How does a lossy pump mode stabilise cat states, and why do flips fall as exp(−2|α|²)?

I am modelling a doubly resonant LiNbO₃ parametric oscillator. The signal mode a is coupled to a strongly damped pump mode b, the "buffer", through

H/ħ = g₂(a²b† + a†²b) + ε(b + b†).

How does eliminating b turn this into two-photon dissipation, and under what condition? Why does that dissipation preserve superpositions of the coherent states |α⟩ and |−α⟩? And what does ordinary loss from the signal mode do? When I project that loss onto the two cat states, I get a flip rate between +α and −α proportional to exp(−4|α|²). Where would a rate proportional to exp(−2|α|²) come from?

Answer

The buffer produces a dissipator with jump operator a² − α², where α² = −ε/g₂, and this drives the signal mode into the span of |α⟩ and |−α⟩. Signal loss at a rate κ₁ dephases superpositions of the two at 2κ₁|α|² for large |α|. Your exp(−4|α|²) is the flip term of first order in κ₁. The exp(−2|α|²) term starts at second order, and at fixed κ₁ it is the larger one for large |α|. Here is the derivation.

1. Premises and conventions

The signal has frequency ω_a. The buffer and its drive are both at 2ω_a. We work in the rotating frame and in the rotating-wave approximation, with your H as the whole Hamiltonian, so there is no detuning and no Kerr term. Each mode decays into its own Markovian vacuum bath, with energy decay rates κ₁ for a and κ_b for b. All rates and couplings are in angular units.

With D[A]ρ = AρA† − ½(A†Aρ + ρA†A), the two-mode density operator σ obeys

dσ/dt = −(i/ħ)[H, σ] + κ_b D[b]σ + κ₁D[a]σ.   (1)

Choose the phase of b so that ε < 0, and then the phase of a so that g₂ > 0. Define

α² = −ε/g₂,   n = α²,   L = a² − α².

Then α is real and can be taken positive, and n is the mean photon number of |±α⟩. The drive is absorbed into L:

H/ħ = g₂(Lb† + L†b).   (2)

For the elimination, take n of order one or larger and signal states within a few quanta of ±α. Writing a = ±α + d gives L = ±2αd + d², so L has a size of order α on these states. We assume

η = 8g₂α/κ_b ≪ 1   and   κ₁n ≪ κ_b.

2. Eliminating the buffer

Expand σ in the number states of the buffer, ρⱼₖ = ⟨j|σ|k⟩. Each ρⱼₖ is an operator on the signal mode. A step up in j or k is driven by g₂L and damped at a rate of order κ_b, so ρⱼₖ is of order η^(j+k). Taking matrix elements of (1) with the Hamiltonian (2) gives

dρ₀₀/dt = −ig₂(L†ρ₁₀ − ρ₀₁L) + κ_b ρ₁₁ + κ₁D[a]ρ₀₀,
dρ₁₀/dt = −ig₂Lρ₀₀ − (κ_b/2)ρ₁₀ + …,
dρ₁₁/dt = −ig₂(Lρ₀₁ − ρ₁₀L†) − κ_b ρ₁₁ + …,   (3)

with ρ₀₁ = ρ₁₀†. The dots stand for couplings to ρ₁₁, ρ₂₀ and ρ₂₁ in the second line and to ρ₂₁, ρ₁₂ and ρ₂₂ in the third, which are smaller by η², and for the κ₁ terms, which are smaller by κ₁n/κ_b.

By the first line, ρ₀₀ changes at rates of order η²κ_b and κ₁n, while ρ₁₀ and ρ₁₁ relax at κ_b/2 and κ_b. After a transient of a few 1/κ_b they therefore follow ρ₀₀, and we can set their time derivatives to zero. Solving the second line and inserting the result in the third gives

ρ₁₀ = −(2ig₂/κ_b)Lρ₀₀,   ρ₁₁ = (4g₂²/κ_b²)Lρ₀₀L†.   (4)

In the first line of (3), the g₂ term becomes −(2g₂²/κ_b)(L†Lρ₀₀ + ρ₀₀L†L), and κ_b ρ₁₁ becomes (4g₂²/κ_b)Lρ₀₀L†. Together they form a dissipator. The signal state ρ = Tr_b σ equals ρ₀₀ up to order η², so to leading order

dρ/dt = κ₂D[a² − α²]ρ + κ₁D[a]ρ,   κ₂ = 4g₂²/κ_b.   (5)

The factor 8 in η comes from the motion near ±α. For large n and κ₁ = 0, keep L ≈ ±2αd in (1). The mean amplitudes then obey

d⟨d⟩/dt = ∓2ig₂α⟨b⟩,   d⟨b⟩/dt = ∓2ig₂α⟨d⟩ − (κ_b/2)⟨b⟩.

Solutions proportional to exp(λt) require λ² + (κ_b/2)λ + 4g₂²n = 0, so

λ = −(κ_b/4)[1 ± √(1 − η²)].   (6)

For η > 1 the roots are complex and the two modes exchange energy in an oscillation. For η ≪ 1 the slow root is −2κ₂n(1 + η²/4 + …). The reduced equation (5) gives κ₂D[2αd] = 4κ₂n D[d], whose amplitude decay rate is 2κ₂n, in agreement with that root. We call the corresponding energy decay rate κ_c = 4κ₂n the confinement rate.

3. The stabilised manifold

Set κ₁ = 0 in (5) for this section. For a state with number-state amplitudes cₘ, the condition L|ψ⟩ = 0 reads

√((m + 1)(m + 2)) cₘ₊₂ = n cₘ.

The amplitudes c₀ and c₁ are free and fix all the others, so the kernel of L has two dimensions. It contains |α⟩ and |−α⟩, whose overlap is exp(−2n). An orthonormal basis is the pair of even and odd cat states

|C±⟩ = (|α⟩ ± |−α⟩)/√(2 ± 2exp(−2n)).   (7)

Let Π project onto this space, the cat manifold. If ρ = ΠρΠ, then Lρ = 0 and ρL† = 0, so D[L]ρ = 0. Every state on the manifold is stationary, including its coherences.

To show that the manifold attracts, use the adjoint of the dissipator, which evolves an observable O:

D†[A]O = ½A†[O, A] + ½[A†, O]A.   (8)

For A = L and O = L†L this equals −L†[L, L†]L. Since [L, L†] = [a², a†²] = 4a†a + 2,

d⟨L†L⟩/dt = −κ₂⟨L†(4a†a + 2)L⟩ ≤ −2κ₂⟨L†L⟩.   (9)

The operators L†L and LL† have the same nonzero eigenvalues, and LL† = L†L + 4a†a + 2 ≥ 2. Hence L†L ≥ 2(1 − Π). The population outside the manifold is therefore at most ⟨L†L⟩/2, and by (9) this bound decays at least as fast as exp(−2κ₂t). Because L commutes with the photon-number parity, parity is conserved, and an even initial state ends in |C₊⟩.

The input–output relation b_out = b_in + √κ_b b shows why this dissipation leaves the superposition intact. The coherent drive is already counted in ε, so b_in is vacuum. By (4), the emitted photon flux is

κ_b⟨b†b⟩ = κ_b Tr ρ₁₁ = κ₂⟨L†L⟩.

On the manifold the buffer is in its vacuum and this flux vanishes. A detector on the buffer output receives the same field for +α and −α, since a² has the same eigenvalue on both, and so it gains no information about the sign.

4. Single-photon loss to first order

Define the loss parameter

s = κ₁/(2κ₂).

In this section we work to first order in s at fixed n. From a|±α⟩ = ±α|±α⟩ and the normalisations in (7),

a|C₊⟩ = √(n tanh n)|C₋⟩,   a|C₋⟩ = √(n coth n)|C₊⟩.   (10)

First-order perturbation theory tells us to apply κ₁D[a] to a state on the manifold and let κ₂D[L] carry the result back. By (10), the term aρa† is already on the manifold. The term a†aρ splits into Πa†aρ and M = (1 − Π)a†aρ. Since ML† = 0, we have D[L]M = −½L†LM. Thus M decays to zero without feeding the manifold, and the same holds for its adjoint.

What remains is κ₁D[J] with J = ΠaΠ, which justifies your projection. Write ρ₊₊, ρ₊₋ and so on for the matrix elements in the basis (7). Then (10) gives

dρ₊₊/dt = κ₁n(coth n · ρ₋₋ − tanh n · ρ₊₊),
dρ₊₋/dt = κ₁n[ρ₋₊ − ½(tanh n + coth n)ρ₊₋].

Introduce the Pauli operators X, Y, Z in this basis, with Z = |C₊⟩⟨C₊| − |C₋⟩⟨C₋| and X = |C₊⟩⟨C₋| + |C₋⟩⟨C₊|. Up to corrections of order exp(−2n), the eigenstates of X are |±α⟩. So ⟨X⟩ records the sign of the field, while ⟨Y⟩ and ⟨Z⟩ record the coherence between the two signs. Using tanh n + coth n = 2 coth 2n and coth n − tanh n = 2/sinh 2n, we find

d⟨Z⟩/dt = −2κ₁n coth 2n · (⟨Z⟩ − 1/cosh 2n),
d⟨Y⟩/dt = −κ₁n(coth 2n + 1)⟨Y⟩,
d⟨X⟩/dt = −κ₁n(coth 2n − 1)⟨X⟩.   (11)

For large n, both coherences decay at the same rate:

γ_Z = 2κ₁n coth 2n ≈ 2κ₁|α|²,   γ_Y ≈ 2κ₁|α|².   (12)

The signal output gives the same rate. In a time t it carries away a coherent state of amplitude ±α√(κ₁t). The two alternatives have overlap exp(−2κ₁nt), and this factor multiplies the coherence between them. Also γ_Z/κ_c ≈ s, so for s ≪ 1 confinement is faster than dephasing.

The last line of (11) gives the first-order decay rate of the sign,

γ_X⁽¹⁾ = 2κ₁n/(exp(4n) − 1) ≈ 2κ₁n exp(−4n).   (13)

This is your result. It describes the limit s → 0 at fixed n. To find the behaviour at large n and fixed s, we return to (5) without expanding in s.

5. The sign flip as a diffusion problem

For an observable O and coherent states with real amplitudes z and w, define

f(z, w) = ⟨w|O|z⟩/⟨w|z⟩.

This is the normally ordered form of O with a replaced by z and a† by w. The commutator [a, a†] = 1 gives the rules

Oa → zf,   a†O → wf,   aO → (z + ∂_w)f,   Oa† → (w + ∂_z)f.

Hence [O, a] → −∂_w f and [O, a²] → −(∂_w² + 2z∂_w)f. The commutators with a† and a†² follow by exchanging z and w. Inserting these in (8), the Heisenberg form of (5) becomes ∂f/∂t = Gf, with

Gf = (κ₂/2)[(n − z²)(∂_z² + 2w∂_z)f + (n − w²)(∂_w² + 2z∂_w)f] − (κ₁/2)(z∂_z + w∂_w)f.   (14)

Inside the square |z| ≤ α, |w| ≤ α this is the generator of a real diffusion process. At each edge the diffusion coefficient across the edge vanishes and the drift points inward, so the values of f on the square evolve among themselves. The expectation value of O for the initial state |±α⟩ is the value of f at the corner ±(α, α). The square thus contains the information we need.

Now define the positive weight

P(z, w) = [(n − z²)(n − w²)]^(s−1) exp(2zw),

which is integrable for s > 0. It satisfies ∂_z[(n − z²)P] = [2w(n − z²) − 2sz]P, and likewise with z and w exchanged. Since κ₂s = κ₁/2, equation (14) can be written as

Gf = (κ₂/(2P)){∂_z[(n − z²)P ∂_z f] + ∂_w[(n − w²)P ∂_w f]}.   (15)

In an integration by parts the boundary terms vanish, because (n − z²)P contains the factor (n − z²)^s. So −G is self-adjoint and non-negative with respect to the weight P.

G also commutes with the inversion (z, w) → (−z, −w). The field quadrature a + a† corresponds to the odd function z + w. Its late-time decay rate γ_X is therefore the lowest eigenvalue of −G on odd functions. By the Rayleigh–Ritz principle, γ_X is the minimum of E/N over odd f, where

E = (κ₂/2)∬P[(n − z²)(∂_z f)² + (n − w²)(∂_w f)²] dz dw,
N = ∬P f² dz dw.   (16)

6. The flip rate at large n

We evaluate (16) by Laplace's method for n → ∞ at fixed s. The factor exp(2zw) concentrates the weight at the corners (α, α) and (−α, −α). The ridge z = w joins them and has its lowest point at the saddle z = w = 0. The minimising f is nearly constant around each of these corners, where a gradient is most costly, and changes sign across the saddle. Normalise it to ±1 at the two corners.

For N, put z = α − x and w = α − y near the first corner. There

P ≈ exp(2n)(2αx)^(s−1)(2αy)^(s−1) exp(−2αx − 2αy).

The integrals over x and y each give Γ(s)/(2α), where Γ is Euler's gamma function. Adding the two corners,

N ≈ exp(2n)Γ(s)²/(2n).   (17)

For E, put u = (z + w)/√2 and v = (z − w)/√2, so that 2zw = u² − v². Near the saddle, n − z² ≈ n and n − w² ≈ n, and

E ≈ (κ₂/2)n^(2s−1) ∬exp(u² − v²)[(∂_u f)² + (∂_v f)²] du dv.

The second term is smallest when f does not depend on v. Along u the function rises from −1 to +1, so the Cauchy–Schwarz inequality gives

4 = (∫∂_u f du)² ≤ √π ∫exp(u²)(∂_u f)² du.

Equality holds for f = erf u. The u integral is then 4/√π and the v integral is √π, so

E ≈ 2κ₂n^(2s−1).   (18)

We still have to compare the saddle with the edges of the square. With f = erf u, the integrand in (16) is exp(−z² − w²) times powers of n − z² and n − w². For small s, the singular factor (n − z²)^(s−1) collects about exp(−n)/(sα) from the two edges, against √π/n from the centre. The saddle therefore dominates if s ≫ √n exp(−n), which is met for large n at any fixed s.

Dividing (18) by (17) gives

γ_X ≈ 4κ₂ n^(2s) exp(−2n)/Γ(s)².   (19)

A two-state process with flip rate r in each direction loses its mean sign as exp(−2rt), so the flip rate between +α and −α is γ_X/2.

If also s ≪ 1 and 2s ln n ≪ 1, then Γ(s) ≈ 1/s and n^(2s) ≈ 1, and (19) reduces to

γ_X ≈ (κ₁²/κ₂) exp(−2|α|²).   (20)

This is of second order in κ₁, which is why the projection misses it. Its ratio to (13) is (s/n)exp(2n), which grows without bound as n increases.

The case s = 1/2 provides a check that does not use Laplace's method. Put z = α cos θ, w = α cos φ, ξ = θ + φ and χ = θ − φ. Then (14) separates:

G = κ₂(∂_ξ² − n sin ξ ∂_ξ + ∂_χ² − n sin χ ∂_χ).

Odd functions on the square change sign when either ξ or χ advances by 2π. So γ_X is 2κ₂ times the lowest eigenvalue of −∂_ξ² + n sin ξ ∂_ξ on antiperiodic functions. At n = 9, diagonalising this operator in a Fourier basis gives 0.971 times the value 4κ₂n exp(−2n)/π predicted by (19).

7. Range of validity

Equation (5) rests on the premises of section 1, including η ≪ 1 and κ₁n ≪ κ_b. The rates (12), (13) and (19) are properties of that reduced equation. Equations (12) and (13) are of first order in s. Equation (19) is the leading term for n → ∞ at fixed s, a limit in which the saddle condition s ≫ √n exp(−n) is met. In the common range of (12) and (19), raising n increases the dephasing linearly and suppresses the flips exponentially.

The definitions of η and s combine to give

g₂/κ₁ = α/(sη).

Making both η and s small therefore requires a coupling g₂ much larger than ακ₁.

8. Numerical illustration

Take a model of the doubly resonant LiNbO₃ oscillator in which the crystal enters through the coupling g₂. All the following inputs are assumed, chosen to meet the premises, so the results belong to the model and are not properties of LiNbO₃:

g₂/2π = 100 MHz
κ_b/2π = 10 GHz
κ₁/2π = 0.4 MHz
|ε|/2π = 900 MHz
signal wavelength 1550 nm

These correspond to a signal quality factor ω_a/κ₁ = 4.8 × 10⁸ and to g₂/κ₁ = 250. If the buffer decays through its input port alone, the incident photon flux is ε²/κ_b, and the pump power is 2ħω_a ε²/κ_b = 1.3 × 10⁻¹⁰ W.

The photon number is n = |ε|/g₂ = 9.0, and the two-photon rate is κ₂/2π = 4.0 MHz. The small parameters are η = 0.24, s = 0.050, κ₁n/κ_b = 3.6 × 10⁻⁴ and √n exp(−n)/s = 0.0074. The slow root of (6) exceeds 2κ₂n in magnitude by 1.5 percent.

A displacement from the manifold loses its energy in 1/κ_c = 1.1 ns. By (12), a superposition of |α⟩ and |−α⟩ dephases in 1/γ_Z = 22 ns.

For the sign of the field, the first-order formula (13) gives 1.0 × 10⁻⁸ s⁻¹, whereas (19) gives γ_X ≈ 0.0050 s⁻¹, larger by a factor of 4.8 × 10⁵. The mean time between flips in the model is thus 2/γ_X ≈ 400 s, and the ratio of the dephasing rate to the decay rate of the sign is γ_Z/γ_X ≈ 9.0 × 10⁹.

Compared with the large-n rate (19), the first-order rate (13) falls about twice as steeply on a logarithmic scale, so the projection underestimates the flips by a factor that grows with n. The plot shows both rates as n is varied through the drive |ε|, with κ₁/2π = 0.4 MHz and κ₂/2π = 4.0 MHz held fixed, so that s = 0.050. The dephasing rate (12) lies far above both and rises only linearly, and the vertical line marks the model's n = 9.0.

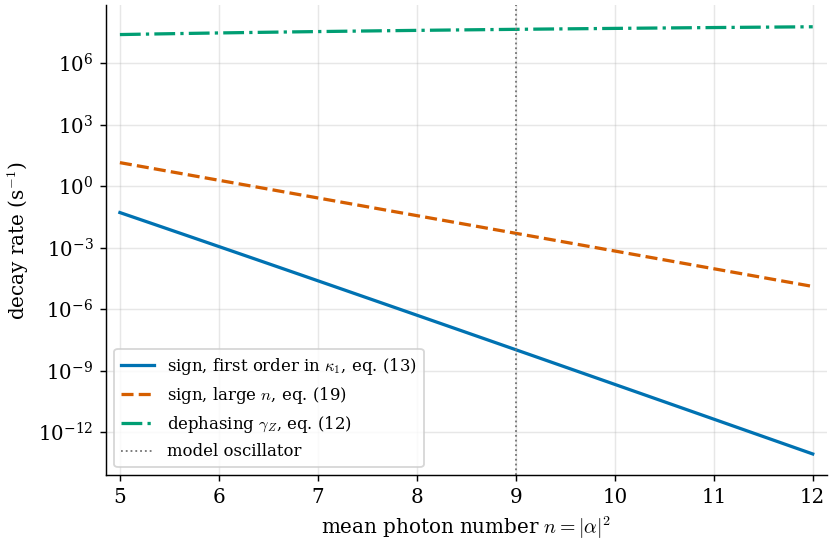

